# Thermal runaway of a 4H-SiC Schottky diode that blocks for part of the period

Reverse leakage heats a blocking junction, and the heat raises the leakage. A steady temperature exists if the heat path can remove the power that the junction generates at that temperature. This tutorial derives the limit for a junction under pulsed reverse bias, starting from an attempt that leaves out the duty factor.

## Model and conventions

The model is a 4H-SiC Schottky diode under a reverse-bias test with rectangular pulses of 1200 V. The pulse period is $t_p$ = 1 ms, and the diode blocks for a fraction $D$ = 0.4 of it. For the rest of the period the diode is idle, with zero voltage and zero current. The heat sink is held at $T_0$ = 400 K.

In thermionic-field emission, thermally excited electrons tunnel through the upper part of the Schottky barrier. The current therefore depends on temperature and on the electric field. The field is taken as fixed by the blocking voltage $V$, which leaves temperature as the one variable. The premise for the leakage is

$$I(T)=I_0\,e^{(T-T_0)/T_s},\qquad \frac{1}{T_s}=\left(\frac{\partial \ln I}{\partial T}\right)_V .$$

Here $T$ is the junction temperature, and $I_0$ is the current **during the blocking interval** with the junction at sink temperature. The parameter $T_s$ is the temperature step that multiplies the leakage by $e$. The law is taken to hold at all temperatures considered below.

The thermal path is a single node with resistance $R_{th}$ to the sink and heat capacity $C_{th}$, so its time constant is $\tau=R_{th}C_{th}$. The junction temperature is uniform, and charging the junction capacitance is taken to dissipate no heat.

The following device parameters are assumed:

| Parameter | Assumed value |
|---|---|
| Leakage $I_0$ while blocking at $T_0$ | 1 mA |
| Leakage temperature scale $T_s$ | 25 K |
| Thermal resistance $R_{th}$ | 10 K/W |
| Thermal time constant $\tau$ | 0.5 s |

All numerical results belong to this model diode. The temperature rise is $\theta=T-T_0$, and its scaled form is $x=\theta/T_s$.

## An attempt that goes wrong

**The following argument is wrong. Its conclusion must not be used.**

> While the diode blocks, it dissipates $VI_0e^{\theta/T_s}$. In the steady state this power flows through the thermal resistance:
>
> $$\theta=R_{th}VI_0\,e^{\theta/T_s}.\qquad\text{(wrong for this test)}$$
>
> Dividing by $T_s$ and moving the exponential to the left gives
>
> $$x e^{-x}=\frac{VI_0R_{th}}{T_s}.$$
>
> The left side has the maximum $1/e$, at $x=1$. A steady state therefore requires
>
> $$VI_0R_{th}\le\frac{T_s}{e}.$$
>
> For the model diode the left side is 12 K and the right side is 9.20 K. The condition fails, so the diode runs away. The largest admissible leakage would be 0.766 mA.

**Wrong answer:** the diode has no steady state in this test.

## The symptom

Let the blocking fraction shrink to zero while the pulse height stays the same. In that limit the diode never blocks and receives no energy. Its temperature must then stay at $T_0$.

The attempted criterion contains no $D$. It still predicts runaway in this limit, for a diode without a heat source. That contradicts energy conservation.

A power audit at the start of the test shows the same fault. With the junction at $T_0$, the power during a pulse is 1.20 W. Averaged over the period, the supply delivers 0.480 W. The attempt charges the heat path with the first value for the whole period.

## The faulty line

The fault is in the first equation of the attempt:

$$\theta=R_{th}VI_0e^{\theta/T_s}.$$

The left side describes heat that leaves the junction throughout the period. The right side uses the power of the blocking interval as though it also lasted throughout the period. The algebra that follows is sound, but it solves the problem of continuous blocking, $D=1$.

For a period much shorter than $\tau$, the balance must use the average power:

$$\theta=R_{th}\,D\,VI_0e^{\theta/T_s}.$$

The next section derives this line from the heating and cooling within one period.

## The mended derivation

### Step 1: balance one period

Define the scaled power during blocking and the scaled period,

$$a=\frac{VI_0R_{th}}{T_s},\qquad \varepsilon=\frac{t_p}{\tau}.$$

The temperature obeys two equations in turn:

$$\tau\frac{dx}{dt}=a e^{x}-x\quad\text{(blocking)},\qquad
\tau\frac{dx}{dt}=-x\quad\text{(idle)}.$$

In a periodic state the temperature swings between a valley $x_v$ and a peak $x_p$. The idle interval lasts $(1-D)t_p$, so

$$x_v=x_p\,e^{-(1-D)\varepsilon}.$$

The blocking interval must bring the temperature back from valley to peak in the time $Dt_p$:

$$\int_{x_v}^{x_p}\frac{dx}{a e^{x}-x}=D\varepsilon .$$

For $\varepsilon\to0$ the swing shrinks to a width $(1-D)\varepsilon x$ about a single value $x$. The integral becomes this width times the integrand, which gives

$$\frac{(1-D)x}{a e^{x}-x}=D .$$

Multiplying out and cancelling $-Dx$ on both sides yields

$$x=D\,a\,e^{x}.$$

This is the averaged balance with its duty factor. The results below are stated to leading order in $\varepsilon$.

### Step 2: find the steady states

Define the scaled average power

$$b=Da=\frac{D\,VI_0R_{th}}{T_s}.$$

The steady states solve

$$x e^{-x}=b .$$

The derivative of the left side is $(1-x)e^{-x}$. The function therefore rises from zero at $x=0$ to $1/e$ at $x=1$, then falls towards zero. Three cases follow for $b>0$:

- For $b<1/e$ there are two steady states, $x_1<1<x_2$.
- For $b=1/e$ the two merge at $x=1$.
- For $b>1/e$ there is none.

The lower solution can be written with the principal branch $W_0$ of the Lambert function, defined by $W_0(z)e^{W_0(z)}=z$:

$$\theta_1=T_sx_1=-T_s\,W_0(-b).$$

### Step 3: test the stability

Over one period, to first order in $\varepsilon$, the scaled temperature changes by

$$\Delta x=D\varepsilon(ae^x-x)-(1-D)\varepsilon x=\varepsilon(be^x-x).$$

The averaged equation of motion is therefore

$$\tau\frac{dx}{dt}=b e^{x}-x .$$

Let $x=x_j+\delta$ with a small disturbance $\delta$ about a steady state $x_j$. Since $be^{x_j}=x_j$, the linearised equation is

$$\tau\frac{d\delta}{dt}=(x_j-1)\,\delta .$$

The disturbance decays at $x_1$ and grows at $x_2$. The lower state is stable and the upper one is unstable. A junction that starts at sink temperature warms towards $x_1$, because $be^x-x$ is positive between zero and $x_1$.

The recovery time at the stable state is

$$\tau_{rec}=\frac{\tau}{1-x_1}.$$

It diverges as $x_1$ approaches 1.

### Step 4: treat the limit itself

At $b=1/e$ the right side of the averaged equation is $e^{x-1}-x$. Near $x=1$ it equals $(x-1)^2/2$ to leading order. The temperature therefore drifts upward on both sides of the merged state. A disturbance from below returns to it, while a disturbance from above grows. The merged state is a steady state, but it is not stable against both signs of disturbance.

For $b>1/e$, the minimum of $be^x-x$ lies where $be^x=1$, at $x=-\ln b$. Its value is $1+\ln b$, which is positive. The temperature then rises without a steady state to stop it.

The mended result is

$$\boxed{\,D\,VI_0R_{th}<\frac{T_s}{e}\,}$$

for a stable steady state. On the stable branch, $x_1$ increases with $b$ from 0 towards 1. Every stable rise is therefore below $T_s$, and $T_s$ is the limiting value. Continuous blocking is the case $D=1$.

## The model diode recalculated

The average-power side of the criterion is 4.80 K, below the limit of 9.20 K. The diode has a stable steady state, contrary to the attempted answer.

With the duty factor, the level $D\,VI_0R_{th}$ cuts the curve $\theta e^{-\theta/T_s}$ twice, whereas the attempt's level $VI_0R_{th}$ passes above its maximum. The plot shows these two sides of the steady-state balance against the temperature rise, with $V$ = 1200 V, $I_0$ = 1 mA, $R_{th}$ = 10 K/W, $T_s$ = 25 K and $D$ = 0.4 held fixed. Each crossing is a steady state of the averaged balance, the lower one stable and the upper one unstable.

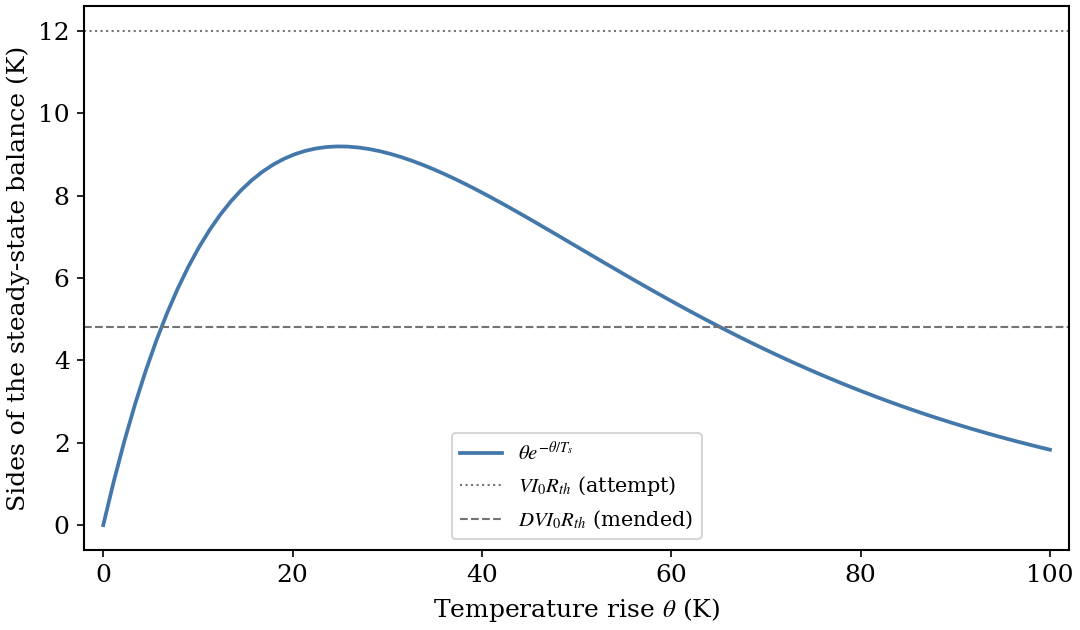

The scaled average power is $b$ = 0.192, which gives a stable rise of 6.14 K. At this temperature the leakage during blocking is 1.28 mA. The average heat is 0.614 W, and its product with $R_{th}$ returns the same temperature rise.

The unstable state lies 65.2 K above the sink. In the averaged model, a disturbance that leaves the junction below this rise dies out, while one that carries it above leads to runaway. Small disturbances of the stable state decay with a recovery time of 0.663 s.

The integral of step 1 provides a check at the actual period. Place the valley and peak at $x_1e^{-(1-D)\varepsilon/2}$ and $x_1e^{+(1-D)\varepsilon/2}$, which satisfies the idle-interval equation. The integral then requires a blocking time of 0.400 ms. The test supplies $Dt_p$ = 0.400 ms.

## The size of the error

The attempt overstates the average leakage power by the factor $1/D$ = 2.50 at any given junction temperature. It understates the admissible leakage and the admissible thermal resistance by the same factor.

The error in sink temperature is an additive shift. If the sink moves from $T_0$ to $T_0'$, the leakage at sink temperature becomes $I_0e^{(T_0'-T_0)/T_s}$. Inserting this current into the limiting condition and solving for $T_0'$ gives

$$T'_{0,\lim}=T_0+T_s\ln\frac{T_s}{e\,D\,VI_0R_{th}} .$$

Leaving out $D$ lowers this limit by $T_s\ln(1/D)$, which is 22.9 K here.

| Quantity | Attempt without $D$ | Mended result |
|---|---|---|
| Average power with junction at $T_0$ | 1.20 W | 0.480 W |
| Limiting leakage $I_0$ | 0.766 mA | 1.92 mA |
| Limiting $R_{th}$ at the assumed $I_0$ | 7.66 K/W | 19.2 K/W |
| Limiting sink temperature | 393 K | 416 K |
| Verdict | runaway | stable |

Stable operation requires values strictly below the limits in the last column.

## When the diode conducts between the pulses

The idle interval can be replaced by forward conduction. Let the diode then dissipate a power $P_F$, independent of temperature, during the fraction $1-D$. This loss alone produces the average temperature rise

$$\theta_c=(1-D)P_FR_{th}.$$

The full balance is

$$\theta=\theta_c+D\,R_{th}VI_0e^{\theta/T_s}.$$

Write $\theta=\theta_c+\eta$, where $\eta$ is the part caused by leakage. Then

$$\eta=\left(D\,R_{th}VI_0e^{\theta_c/T_s}\right)e^{\eta/T_s}.$$

This has the form already solved, with a larger prefactor. The criterion becomes

$$D\,VI_0R_{th}\,e^{\theta_c/T_s}<\frac{T_s}{e}.$$

The limit $T_s$ now applies to $\eta$. The total rise has the limiting value $\theta_c+T_s$.

With an assumed forward dissipation of 2.5 W during conduction, the conduction rise is 15 K. The stable total rise is 32.9 K. It exceeds $T_s$, yet the state is stable because the leakage part is 17.9 K. Solving the limiting condition for $P_F$ shows that stability is lost at 2.71 W.

Conduction can also reverse the direction of the original error. The correct leakage term carries the factor $De^{\theta_c/T_s}$, which the attempt replaces by 1. If $\theta_c<T_s\ln(1/D)$, this factor is below 1 and the attempt is too strict. If $\theta_c>T_s\ln(1/D)$, the attempt is too lenient. There is then a range of leakage currents,

$$\frac{T_s}{e\,D\,VR_{th}}e^{-\theta_c/T_s}<I_0<\frac{T_s}{e\,VR_{th}},$$

in which the attempt predicts stability although no steady state exists. For the assumed thermal parameters, the change of direction occurs at a forward dissipation of 3.82 W.

## Two exercises

**1. Largest blocking fraction.** With an idle diode between pulses, find the blocking fraction at which the model diode reaches its limit.

*Solution.* Setting the criterion to equality gives

$$D_{\lim}=\frac{T_s}{e\,VI_0R_{th}}.$$

The value is 0.766. Stable operation requires a smaller blocking fraction.

**2. An averaging ammeter.** An ammeter averages the leakage over whole periods. With the junction at $T_0$, its reading is $\bar I_0$. Rewrite the criterion for this reading.

*Solution.* The current flows during the fraction $D$, so $\bar I_0=DI_0$. The criterion becomes

$$V\bar I_0R_{th}<\frac{T_s}{e}.$$

The duty factor is already contained in the reading, which is 0.400 mA for the model diode. Multiplying by $D$ again would understate the average power by a factor $D$ and overstate the admissible leakage by $1/D$.